## Question: why a jump at a band edge but a logarithm at a saddle in two dimensions?

For a two-dimensional band I want the density of states near a minimum or maximum and near a saddle point, with all prefactors. How does the result apply to the M points of graphene, at $E=\pm t$, and what energy scale stands inside the logarithm? Does the same calculation give the square lattice?

## Answer

### Conventions

The density of states is counted per spin. Per unit area it is

$$g(E)=\int\frac{d^2k}{(2\pi)^2}\,\delta\big(E-E(\mathbf k)\big). \tag{1}$$

Multiplied by the area $A$ of a unit cell, it becomes the density per cell, $g_c=Ag$. Since the Brillouin zone has area $(2\pi)^2/A$, $g_c$ is the average of the delta function over the zone. All masses below are positive; signs are written out.

### 1. An extremum gives a step

Near a minimum let

$$E=E_0+\frac{\hbar^2k_1^2}{2m_1}+\frac{\hbar^2k_2^2}{2m_2}.$$

Put $x_i=\hbar k_i/\sqrt{2m_i}$, so that

$$d^2k=\frac{2\sqrt{m_1m_2}}{\hbar^2}\,dx_1dx_2. \tag{2}$$

With $\eta=E-E_0$ and polar coordinates $(\rho,\varphi)$ in the $x$ plane,

$$\int dx_1dx_2\,\delta(\eta-x_1^2-x_2^2)=2\pi\int_0^\infty\rho\,d\rho\,\delta(\eta-\rho^2)=\pi\,\theta(\eta).$$

Inserting this and (2) into (1) gives

$$g=\frac{\sqrt{m_1m_2}}{2\pi\hbar^2}\,\theta(E-E_0). \tag{3}$$

For a maximum, both quadratic terms change sign and the step function becomes $\theta(E_0-E)$.

### 2. A saddle gives a logarithm

Now let

$$E=E_s+\frac{\hbar^2k_1^2}{2m_1}-\frac{\hbar^2k_2^2}{2m_2},\qquad \eta=E-E_s.$$

With the same $x_i$, set $u=x_1-x_2$ and $v=x_1+x_2$. Then $x_1^2-x_2^2=uv$ and $dx_1dx_2=\tfrac12\,du\,dv$. Take the quadratic form to hold on the patch $|u|,|v|<\sqrt W$, and let $0<|\eta|<W$.

For fixed $u$, the integral of $\delta(\eta-uv)$ over $v$ is $1/|u|$, provided the root $v=\eta/u$ lies in the patch. This requires $|u|>|\eta|/\sqrt W$. Both signs of $u$ contribute equally:

$$\frac12\cdot2\int_{|\eta|/\sqrt W}^{\sqrt W}\frac{du}{u}=\ln\frac{W}{|\eta|}.$$

The patch therefore contributes

$$g=\frac{\sqrt{m_1m_2}}{2\pi^2\hbar^2}\ln\frac{W}{|E-E_s|}, \tag{4}$$

which is symmetric in $E-E_s$. The masses set the coefficient. The scale $W$ of a complete band needs the whole zone, so I compute it for the lattice.

### 3. The saddle masses at M

Model graphene by one orbital per atom, orthogonal orbitals, zero on-site energy and nearest-neighbour hopping of magnitude $t>0$. The bond length is $d$, and the three bond vectors are $d(1,0)$ and $d(-\tfrac12,\pm\tfrac{\sqrt3}{2})$. The two-site Hamiltonian has off-diagonal element $-tf$, where $f$ is the sum of the three bond phases, so $E=\pm t|f|$. With

$$X=\tfrac32k_xd,\qquad Y=\tfrac{\sqrt3}{2}k_yd,$$

factoring out the phase of the first bond gives

$$|f|^2=\left|1+2\cos Y\,e^{-iX}\right|^2=1+4\cos X\cos Y+4\cos^2Y. \tag{5}$$

One M point is $(X,Y)=(\pi,0)$, where $|f|=1$. Writing $X=\pi+\xi$ and $Y=\zeta$, to second order

$$|f|^2=1+2\xi^2-2\zeta^2,\qquad |f|=1+\xi^2-\zeta^2.$$

Hence, with $q$ measured from M, the upper band is

$$E=t+\tfrac94td^2q_x^2-\tfrac34td^2q_y^2.$$

Comparison with the saddle form gives

$$m_1=\frac{2\hbar^2}{9td^2},\qquad m_2=\frac{2\hbar^2}{3td^2}. \tag{6}$$

The cell area is $A=\tfrac{3\sqrt3}{2}d^2$, so $A\sqrt{m_1m_2}/\hbar^2=1/t$. By (4), one M point contributes a logarithm with coefficient $1/(2\pi^2t)$ per cell. Rotation by a third of a turn permutes the bonds, leaves $|f|$ unchanged and permutes the three inequivalent M points. Their total coefficient is thus $3/(2\pi^2t)$.

### 4. The density over the whole zone

Let $\varepsilon=E/t$ with $0<\varepsilon<3$ and $\varepsilon\neq1$. The lattice phases are $X-Y$ and $X+Y$. A square of side $2\pi$ in $(X,Y)$ covers the zone twice with uniform weight, so averaging over this square equals averaging over the zone. For positive $E$,

$$\delta(E-t|f|)=\frac{2\varepsilon}{t}\,\delta(\varepsilon^2-|f|^2).$$

The average over $X$ uses

$$\int_{-\pi}^{\pi}\frac{dX}{2\pi}\,\delta(P-Q\cos X)=\frac{1}{\pi\sqrt{Q^2-P^2}},\qquad |P|<|Q|,$$

because there are two roots, each with slope magnitude $|Q\sin X|=\sqrt{Q^2-P^2}$. For $|P|>|Q|$ there is no root. Here $P=\varepsilon^2-1-4\cos^2Y$ and $Q=4\cos Y$.

Next put $s=\cos^2Y$. The average over $Y$ becomes $\pi^{-1}\int_0^1ds/\sqrt{s(1-s)}$. The remaining square root factorises:

$$Q^2-P^2=16(s_+-s)(s-s_-),\qquad s_\pm=\left(\frac{\varepsilon\pm1}{2}\right)^2.$$

Collecting factors,

$$g_c(E)=\frac{\varepsilon}{2\pi^2t}\int_{s_-}^{\min(1,s_+)}\frac{ds}{\sqrt{s(1-s)(s_+-s)(s-s_-)}}. \tag{7}$$

The lower band follows from $g_c(-E)=g_c(E)$.

**The step in (7).** As $\varepsilon\to3$ from below, $s_-\to1$ and $s_+\to4$. The smooth factor $1/\sqrt{s(s_+-s)}$ tends to $1/\sqrt3$, while the other two roots integrate to $\pi$. Thus

$$g_c\to\frac{\sqrt3}{2\pi t}. \tag{8}$$

This agrees with (3): near $X=Y=0$, $|f|=3-X^2/3-Y^2$, so both masses have magnitude $2\hbar^2/(3td^2)$, and multiplication by $A$ gives (8).

### 5. The scale inside the logarithm

At M two pairs of roots in (7) merge. Consider

$$J=\int_0^L\frac{ds}{\sqrt{s(s+p)(L-s)(L-s+q)}},$$

where $p,q>0$ vanish as positive integer powers of a small parameter $\eta>0$, up to constant factors, and $L=1+O(\eta)$.

On the lower half, $0<s<L/2$, write $h(s)=[(L-s)(L-s+q)]^{-1/2}$ and split $h(s)=h(0)+[h(s)-h(0)]$.

- For the first part,
$$\int_0^{L/2}\frac{ds}{\sqrt{s(s+p)}}=2\,\mathrm{arsinh}\sqrt{\frac{L}{2p}}=\ln\frac2p+o(1).$$
Since $h(0)=1+O(\eta)$ and $\eta\ln\eta\to0$, the prefactor $h(0)$ does not change this limit form.
- For the second part, $|h(s)-h(0)|\le Cs$ with a constant $C$, so the integrand is bounded. Dominated convergence gives
$$\int_0^{1/2}\frac{ds}{s}\left(\frac1{1-s}-1\right)=\int_0^{1/2}\frac{ds}{1-s}=\ln2.$$

The lower half is therefore $\ln(4/p)+o(1)$. Replacing $s$ by $L-s$ exchanges $p$ and $q$, so the upper half is $\ln(4/q)+o(1)$. Together,

$$J=\ln\frac{16}{pq}+o(1). \tag{9}$$

For (7), shift $s$ by $s_-$. With $\eta=|\varepsilon-1|$,

$$p=s_-=\frac{\eta^2}{4},\qquad q=|s_+-1|=\frac{\eta(\varepsilon+3)}{4}=\eta\,[1+O(\eta)],$$

and $L=\min(1,s_+)-s_-=1+O(\eta)$. This holds on both sides of M. Equation (9) gives $J=\ln(64/\eta^3)+o(1)=3\ln(4/\eta)+o(1)$, hence

$$\boxed{g_c(E)=\frac{3}{2\pi^2t}\ln\frac{4t}{\big||E|-t\big|}+o(1)/t,\qquad |E|\to t.} \tag{10}$$

The coefficient is the one found from the masses, and the scale is $W=4t$.

### 6. The square lattice

Let $E=-2t(\cos\theta_x+\cos\theta_y)$, with one orbital per site and $0<|E|<4t$. Shifting both phases by $\pi$ reverses $E$, so take $E>0$ and set $\eta=E/(4t)$. Average over $\theta_y$ as in section 4, then put $\cos\theta_x=2s-1$:

$$g_c=\frac1{4\pi^2t}\int_0^{1-\eta}\frac{ds}{\sqrt{s(s+\eta)(1-\eta-s)(1-s)}}. \tag{11}$$

This is $J$ with $p=q=\eta$ and $L=1-\eta$. By (9), as $E\to0$,

$$g_c=\frac1{2\pi^2t}\ln\frac{16t}{|E|}+o(1)/t \quad\text{per site}. \tag{12}$$

### 7. Numbers at the M point

Take an assumed hopping $t=3$ eV and an assumed bond length $d=0.14$ nm. The results belong to this model. Equation (6) gives $m_1=0.288\,m_e$ and $m_2=0.864\,m_e$, with $m_e$ the free-electron mass.

At a distance of 30 meV from $E=t$, the logarithm in (10) and the integral (7) give, per cell and spin:

| Quantity | Value (1/eV) |
|---|---|
| Logarithm (10), either side | 0.3035 |
| Integral (7), above $t$ | 0.3052 |
| Integral (7), below $t$ | 0.3019 |
| Step height (8), at $E=3t$ | 0.09189 |

Both integrals agree with the logarithm to within one percent. Counting both spins and dividing by $A$, the logarithm corresponds to **11.9 states per eV and nm²** at this distance from the saddle energy.

The distance $|E-t|$ from the saddle energy is varied in the figure at fixed $t=3$ eV, and the integral (7) on either side of $t$ is plotted with the logarithm (10). On the logarithmic energy axis (10) is a straight line, which both integrals approach towards the saddle. Farther away, (7) lies above the line for $E>t$ and below it for $E<t$.

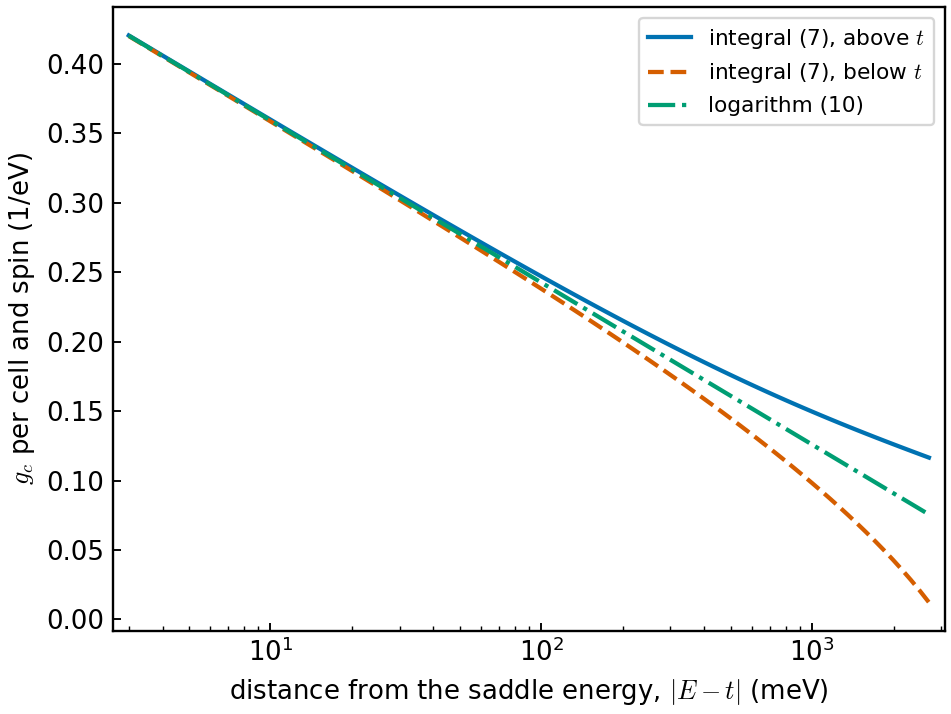

